\textbf{Student:} I have the saturation current $I_s$ of an Al contact on p-type Si, and the mesa area may be wrong by 30\,\%. Why is my barrier height not wrong by the same percentage?

\textbf{Lecturer:} Because the current is proportional to the area but exponential in the barrier height. Solving for the barrier turns a factor in the area into an added logarithm. Let us derive the current first, so that you can see what the logarithm contains.

\textbf{Student:} Then please fix the signs. Holes always confuse me.

\textbf{Lecturer:} The elementary charge $q$ is positive. Hole energy $\varepsilon$ is counted downward on an electron energy diagram, with its zero at the Fermi level of the metal. The barrier height $\phi_B$ is a positive voltage: at the interface the valence-band edge lies at hole energy $q\phi_B$. The bias $V$ is the potential of the semiconductor minus that of the metal, and current counts as positive when it flows from the semiconductor into the metal. I also write
\begin{equation}
V_T=\frac{k_{\mathrm B}T}{q}
\end{equation}
for the thermal voltage. Now the premises:
\begin{enumerate}
\item At the interface the valence bands are parabolic and isotropic and share one edge. Band $i$ has mass $m_i$, so a hole of wave vector $\mathbf k$ has energy $\varepsilon=q\phi_B+\hbar^2k^2/2m_i$.
\item The interface is the highest point of the barrier for holes. Holes arriving there from the semiconductor have the temperature $T$ and the Fermi level of its interior.
\item Their occupation may be written as a Boltzmann factor.
\item A fraction $\tau$ of the arriving holes crosses into the metal. It is the same for all energies, directions, bands and biases. No other current path exists.
\item The barrier height is uniform over the area $A$ and independent of $V$. The metal stays in equilibrium at $T$, and the whole bias drops across the barrier.
\end{enumerate}

\textbf{Student:} How does the bias enter the occupation?

\textbf{Lecturer:} A hole carries charge $+q$. Raising the potential of the semiconductor by $V$ raises the Fermi level of its holes by $qV$ on our energy scale. The occupation of a state that carries holes towards the metal is therefore
\begin{equation}
f=\exp\left(-\frac{\varepsilon-qV}{k_{\mathrm B}T}\right).
\label{occ}
\end{equation}

\textbf{Student:} Holes are fermions. What did you lose with premise 3?

\textbf{Lecturer:} Put $u=(\varepsilon-qV)/k_{\mathrm B}T$. The Fermi function is $1/(e^u+1)$, and the ratio of the Boltzmann factor to it is
\begin{equation}
e^{-u}\,(e^u+1)=1+e^{-u}.
\end{equation}
The Boltzmann factor is too large by the fraction $e^{-u}$. Since $\varepsilon\ge q\phi_B$ at the interface, this fraction is at most $e^{-(\phi_B-V)/V_T}$. We can evaluate that bound once we have numbers.

\textbf{Student:} Fine. Now the current. Do I multiply the hole density by a mean velocity?

\textbf{Lecturer:} We sum the velocity component along the normal over the states that move towards the metal. Let $x$ point into the metal. In band $i$ the velocity is $v_x=\hbar k_x/m_i$, and each volume $(2\pi)^3$ of wave-vector space holds two states per unit volume of crystal, one for each spin. With the crossing fraction $\tau$, the current density from the semiconductor into the metal is
\begin{equation}
J_{\rightarrow}=\tau q\sum_i\frac{2}{(2\pi)^3}
\int_{k_x>0}\frac{\hbar k_x}{m_i}\,f\,d^3k .
\label{flux}
\end{equation}
The energy is a sum of squares, so the integral factorises. The two directions parallel to the interface give one Gaussian integral each:
\begin{equation}
\int_{-\infty}^{\infty}\exp\left(-\frac{\hbar^2k_y^2}{2m_ik_{\mathrm B}T}\right)dk_y
=\frac{\sqrt{2\pi m_ik_{\mathrm B}T}}{\hbar}.
\end{equation}
For the normal direction, substitute $w=\hbar^2k_x^2/2m_i$, so that $dw=\hbar^2k_x\,dk_x/m_i$:
\begin{equation}
\int_0^\infty\frac{\hbar k_x}{m_i}
\exp\left(-\frac{\hbar^2k_x^2}{2m_ik_{\mathrm B}T}\right)dk_x
=\frac1\hbar\int_0^\infty e^{-w/k_{\mathrm B}T}\,dw
=\frac{k_{\mathrm B}T}{\hbar}.
\end{equation}

\textbf{Student:} So one power of $T$ comes from the two parallel directions together, and the other from the normal direction?

\textbf{Lecturer:} Yes. The product of the three integrals is $2\pi m_i(k_{\mathrm B}T)^2/\hbar^3$. Multiply it by $2\tau q/(2\pi)^3$ and by the factor $e^{-(\phi_B-V)/V_T}$ that does not depend on $\mathbf k$, and use $\hbar=h/2\pi$. The result is
\begin{equation}
J_{\rightarrow}=A^*T^2e^{-(\phi_B-V)/V_T},
\qquad
A^*=\tau\,\frac{4\pi qk_{\mathrm B}^2}{h^3}\sum_i m_i .
\label{rich}
\end{equation}
This $A^*$ is the effective Richardson constant. It is proportional to the sum of the masses, because the bands carry their currents in parallel.

\textbf{Student:} You have only counted holes going one way. What about those coming out of the metal? You would need the band structure of Al for them.

\textbf{Lecturer:} Equilibrium does that work for us. At $V=0$ there is no net current, so the stream out of the metal equals $J_{\rightarrow}$ at $V=0$, which is $A^*T^2e^{-\phi_B/V_T}$. When a bias is applied, premise 5 leaves the occupation of the metal, measured from its own Fermi level, and the barrier height unchanged. Premise 4 leaves the crossing fraction unchanged. The stream out of the metal therefore keeps its equilibrium value. Subtract it from \eqref{rich} and multiply by the area:
\begin{equation}
I=I_s\left(e^{V/V_T}-1\right),
\qquad
I_s=AA^*T^2e^{-\phi_B/V_T}.
\label{diode}
\end{equation}
Under reverse bias the exponential in the bracket tends to zero and $I$ tends to $-I_s$, hence the name saturation current.

\textbf{Student:} Then solving for the barrier is one line.

\textbf{Lecturer:} It is. Divide the second part of \eqref{diode} by $AA^*T^2$, take the logarithm and multiply by $-V_T$:
\begin{equation}
\phi_B=\frac{k_{\mathrm B}T}{q}\ln\frac{AA^*T^2}{I_s}.
\label{barrier}
\end{equation}
The argument is a current divided by a current, so the logarithm is well defined.

\textbf{Student:} But I took $I_s$ from the forward branch. If my area is wrong, is $I_s$ not wrong as well? Then the error would count twice, or cancel.

\textbf{Lecturer:} Look at what you do with the forward branch. For $V>0$, write $e^{V/V_T}-1=e^{V/V_T}(1-e^{-V/V_T})$. Then \eqref{diode} becomes
\begin{equation}
\ln\frac{I}{1-e^{-V/V_T}}=\ln I_s+\frac{V}{V_T},
\label{line}
\end{equation}
where each current is divided by the same unit of current before the logarithm is taken. Against $V$ this is a straight line, and its intercept gives $I_s$. You need the measured total current, the voltage and the temperature. The area appears nowhere.

\textbf{Student:} And if I work with current densities from the start?

\textbf{Lecturer:} Then you divide $I_s$ by the area you believe in, $A_u$, and obtain $J_u=I_s/A_u$. The barrier follows from $V_T\ln(A_u^*T^2/J_u)$, where $A_u^*$ is the Richardson constant you use. Insert $J_u$ and you are back at $V_T\ln(A_uA_u^*T^2/I_s)$. The area enters once on either route.

\textbf{Student:} Good. Now let me be wrong on purpose. I use $A_u$ and $A_u^*$, while the diode has $A$ and $A^*$.

\textbf{Lecturer:} Define the factor by which your product is too large,
\begin{equation}
r=\frac{A_uA_u^*}{AA^*}.
\end{equation}
With $I_s$ and $T$ correct, the barrier you extract is
\begin{equation}
\phi_u=V_T\ln\frac{rAA^*T^2}{I_s}
=\phi_B+\frac{k_{\mathrm B}T}{q}\ln r .
\label{shift}
\end{equation}
No expansion was made, so this holds for every positive $r$. A product that is too large gives a barrier that is too high. The shift depends on $T$ and $r$, and not on the barrier itself.

\textbf{Student:} My course on error analysis would give $V_T$ times the relative error of the area. Which one is right?

\textbf{Lecturer:} The course gives the first term of the same result. If the product is too large by a small fraction $\delta$, then $r=1+\delta$ and
\begin{equation}
\ln(1+\delta)=\delta-\frac{\delta^2}{2}+\cdots .
\end{equation}
For a finite error, keep the logarithm. It also shows that equal percentages up and down do not give equal shifts.

\textbf{Student:} Why not? The interval for the area is symmetric.

\textbf{Lecturer:} Let us say precisely what your area error means. The true area lies between $(1-\delta)A_u$ and $(1+\delta)A_u$, with $0<\delta<1$. If the Richardson constant is correct, then $r=A_u/A$, and \eqref{shift} gives $\phi_B=\phi_u+V_T\ln(A/A_u)$. Hence
\begin{equation}
\phi_u+V_T\ln(1-\delta)\le\phi_B\le\phi_u+V_T\ln(1+\delta).
\label{area}
\end{equation}
The sum of the two logarithms is $\ln(1-\delta^2)$, which is negative. The lower limit therefore lies farther from $\phi_u$ than the upper one.

\textbf{Student:} So if the mesa is smaller than I think, the true barrier is lower than my value. I would have guessed the opposite: less area, less current, higher barrier.

\textbf{Lecturer:} Your guess changes the current, but the current is what you measured, so it stays fixed. A smaller mesa that delivers the same $I_s$ has a higher current density, and that requires a lower barrier.

\textbf{Student:} Accepted. What about the Richardson constant? I have no ruler for that.

\textbf{Lecturer:} By \eqref{rich} it contains the sum of the masses and the crossing fraction $\tau$. An error in either enters as a factor, just like the area. Suppose the true $A^*$ lies between $A_u^*/s$ and $sA_u^*$ with $s>1$. The logarithm of a product is a sum, so the two intervals combine to
\begin{equation}
\phi_u+V_T\left[\ln(1-\delta)-\ln s\right]\le\phi_B\le
\phi_u+V_T\left[\ln(1+\delta)+\ln s\right].
\label{both}
\end{equation}
These are the outer limits, reached when both errors act in the same direction.

\textbf{Student:} If the barrier is so forgiving, may I quote $\phi_u$ and let somebody else combine it with a better area?

\textbf{Lecturer:} Try it. Somebody inserts your $\phi_u$ and the true product into \eqref{diode}. The predicted saturation current is
\begin{equation}
AA^*T^2e^{-\phi_u/V_T}
=AA^*T^2e^{-\phi_B/V_T}\,\frac1r=\frac{I_s}{r}.
\end{equation}
The full factor $r$ is back. The logarithm that compresses the error on the way to the barrier is undone by the exponential on the way back to the current. So quote $\phi_u$ together with the $T$, $A_u$ and $A_u^*$ that produced it. The set reproduces $I_s$ at this temperature, and anyone with a better product can correct the barrier through \eqref{shift}.

\textbf{Student:} Could I get rid of the product altogether by measuring at two temperatures?

\textbf{Lecturer:} Yes, with one more premise: $\phi_B$, $A$ and $A^*$ have the same values at $T_1$ and $T_2$. Call the saturation currents $I_1$ and $I_2$. From \eqref{diode},
\begin{equation}
\ln\frac{I_j}{T_j^2}=\ln(AA^*)-\frac{q\phi_B}{k_{\mathrm B}T_j},
\qquad j=1,2,
\end{equation}
with the quantities taken in fixed units. Subtract the second equation from the first. The product drops out, and
\begin{equation}
\phi_B=\frac{k_{\mathrm B}}{q}\,
\frac{\ln(I_1/T_1^2)-\ln(I_2/T_2^2)}{1/T_2-1/T_1}.
\label{two}
\end{equation}

\textbf{Student:} Then why would I ever bother with the area?

\textbf{Lecturer:} Because of the new premise. Let the barrier change linearly with temperature, $\phi_B=\phi_0-\alpha T$. Then
\begin{equation}
\ln\frac{I_s}{T^2}=\ln(AA^*)+\frac{q\alpha}{k_{\mathrm B}}
-\frac{q\phi_0}{k_{\mathrm B}T}.
\end{equation}
This is still a straight line against $1/T$, but its slope gives $\phi_0$, the value extrapolated to zero temperature, and not the barrier at the temperature of your measurement. The coefficient $\alpha$ hides in the intercept, where it looks like a factor $e^{q\alpha/k_{\mathrm B}}$ in the product. The intercept gives the product multiplied by this factor, not each of the two. Equation \eqref{barrier} needs the product, but it gives the barrier at the one temperature at which you measured.

\textbf{Student:} And if I apply \eqref{barrier} at several temperatures with a wrong product?

\textbf{Lecturer:} Then \eqref{shift} adds $(k_{\mathrm B}T/q)\ln r$ at each of them. A constant barrier seems to drift linearly with temperature, at the rate $(k_{\mathrm B}/q)\ln r$. For the same $r$, cooling the diode reduces the shift in proportion to $T$.

\textbf{Student:} Mine is cold, at 200 K. Let us put in numbers.

\textbf{Lecturer:} We take a model diode of your kind, Al on p-type Si, that obeys the five premises. The area used is 0.1 mm$^2$, and the true area lies within 30\,\% of it. At a forward bias of 0.2 V the current reads 2.2 × 10⁻⁶ A. For the Richardson constant we assume two hole bands with masses of 0.5 and 0.15 free-electron masses and set $\tau=1$. We also assume that the resulting $A_u^*$ may be wrong by a factor of 2 either way. The barrier we obtain belongs to this model.

\textbf{Student:} The thermal voltage is 17.2 mV. The first part of \eqref{diode} then gives $I_s=$ 2.01 × 10⁻¹¹ A.

\textbf{Lecturer:} And \eqref{rich} gives $A_u^*=$ 78.1 A\,cm$^{-2}$\,K$^{-2}$. The argument of the logarithm in \eqref{barrier} is 1.56 × 10¹⁴, its logarithm is 32.7, and the extracted barrier is $\phi_u=$ 0.5632 V.

\textbf{Student:} Now the area alone, from \eqref{area}. If the mesa is smaller by 30\,\%, the true barrier is lower by 6.15 mV. If it is larger by 30\,\%, the true barrier is higher by 4.52 mV.

\textbf{Lecturer:} The larger of these shifts is 1.1\,\% of $\phi_u$. That answers your first question. The Richardson constant alone moves the barrier by 11.9 mV either way, which in this model is more than the area does.

The exact correction falls more steeply towards small products than it rises towards large ones, and the straight line of first-order error analysis only touches it where the true and used products agree. Plotted is $\phi_B-\phi_u$ against the true product $AA^*$ divided by the used one, with $I_s$ and $T=$ 200 K held fixed. The vertical lines mark the area limits for a correct $A_u^*$, and the ends of the axis are the limits of the Richardson constant for a correct area.

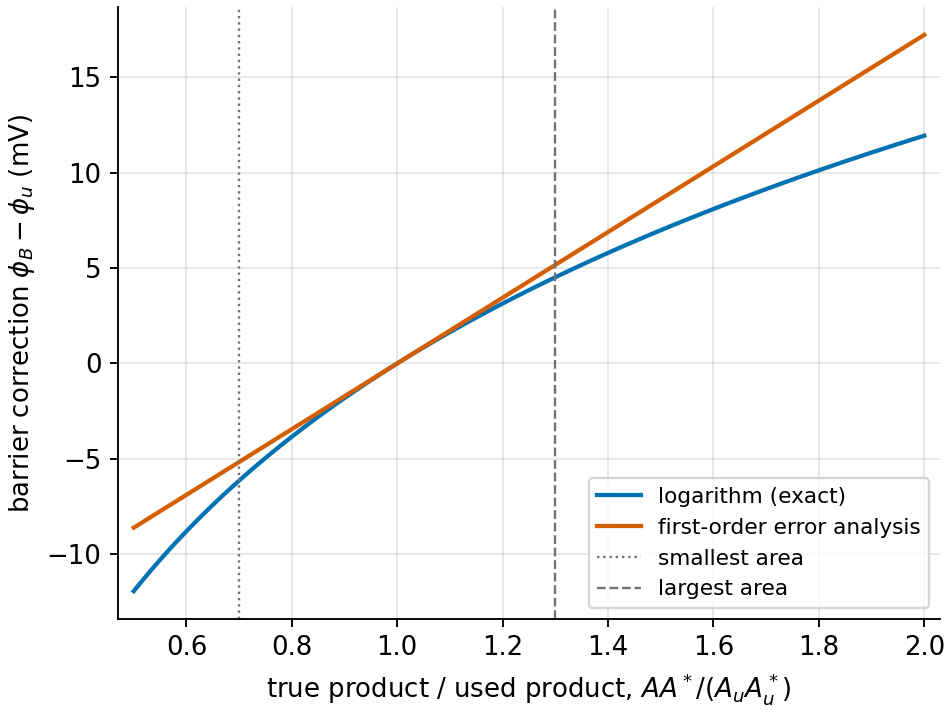

\textbf{Student:} Together, from \eqref{both}, the barrier lies between 0.5451 V and 0.5797 V. And the Boltzmann factor you promised to check?

\textbf{Lecturer:} Use the lowest barrier in that interval, since it gives the largest bound. At your forward bias the occupation is overestimated by a fraction of at most 2.0 × 10⁻⁹. For this model diode, the area error of 30\,\% therefore places the barrier between 0.5571 V and 0.5677 V when $A_u^*$ is correct.